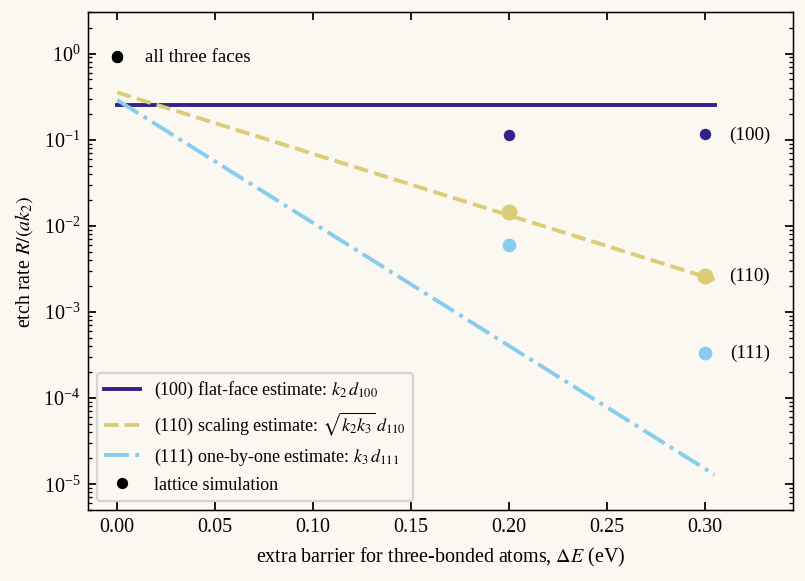

**Exercise**

In a kinetic Monte Carlo model of silicon etching at 80 °C ($k_BT=0.0304$ eV), atoms with at most two bonds leave at rate $k_2$, and three-bonded atoms at $k_3=k_2e^{-\Delta E/k_BT}$. Fully bonded atoms stay, and nothing redeposits. Here $a$ is the cubic cell edge and $d$ the mean plane spacing: top-plane atom density divided by bulk density.

1. Use the black points to decide whether orientation alone makes a face slow.
2. Write $R\propto k_3^{\,p}$ at fixed $k_2$. Find $p$ for (100) and (110) from the points at 0.20 and 0.30 eV.
3. Find $p$ for (111). Then turn the vertical distance between its points and its line into atoms removed per slow event, $N$, assuming that one ideal top plane of three-bonded atoms is exposed.
4. Ideal (110) and (111) top atoms both keep three bonds. Use $N$ at 0.30 eV to explain the order of their rates.

**Solution**

**1.** At $\Delta E=0$ the faces share one position on the plot, so orientation alone makes none of them slow. That position lies above all three line intercepts: the surfaces have roughened and expose more atoms than an ideal plane.

**2.** The dark blue points stay level, so $p\approx0$: on (100), removing upper neighbours leaves the next atom with two bonds, and no slow event is needed. The yellow points fall in step with the dashed line, so $p\approx\tfrac12$. The slope is the real test here, since the scaling argument doesn't fix the prefactor.

**3.** The light blue points fall from about $6\times10^{-3}$ to $3.3\times10^{-4}$, a factor of 18. Their line falls from $4\times10^{-4}$ to $1.5\times10^{-5}$, a factor of 27. Hence

$$p\approx\frac{\ln18}{\ln27}\approx0.88.$$

The line counts one atom per slow event, so point divided by line gives

$$N=\frac{R}{k_3d_{111}}\approx15\ \text{at }0.20\text{ eV},\qquad 22\ \text{at }0.30\text{ eV}.$$

A power below one and a growing $N$ are the same result, because $N\propto k_3^{\,p-1}$; its cause remains open. Cell size matters too: a simulation cell three times wider gives $N\approx28$ at 0.30 eV.

**4.** For (110), the yellow point lies on its line at 0.30 eV, so the same count gives

$$N\approx\frac{\sqrt{k_2k_3}}{k_3}=e^{\Delta E/2k_BT}\approx140.$$

One slow removal on (110) leaves its chain neighbours with two bonds, and the gap unzips along the chain until it meets other gaps. On (111), a small pit soon has only three-bonded atoms around it and waits for another slow event. The vertical gap between the yellow and light blue points therefore measures mainly how many fast removals follow each slow one.

This bond count is not a full account of KOH etching, where (110) commonly etches at least as fast as (100), contrary to the order of the yellow and dark blue points.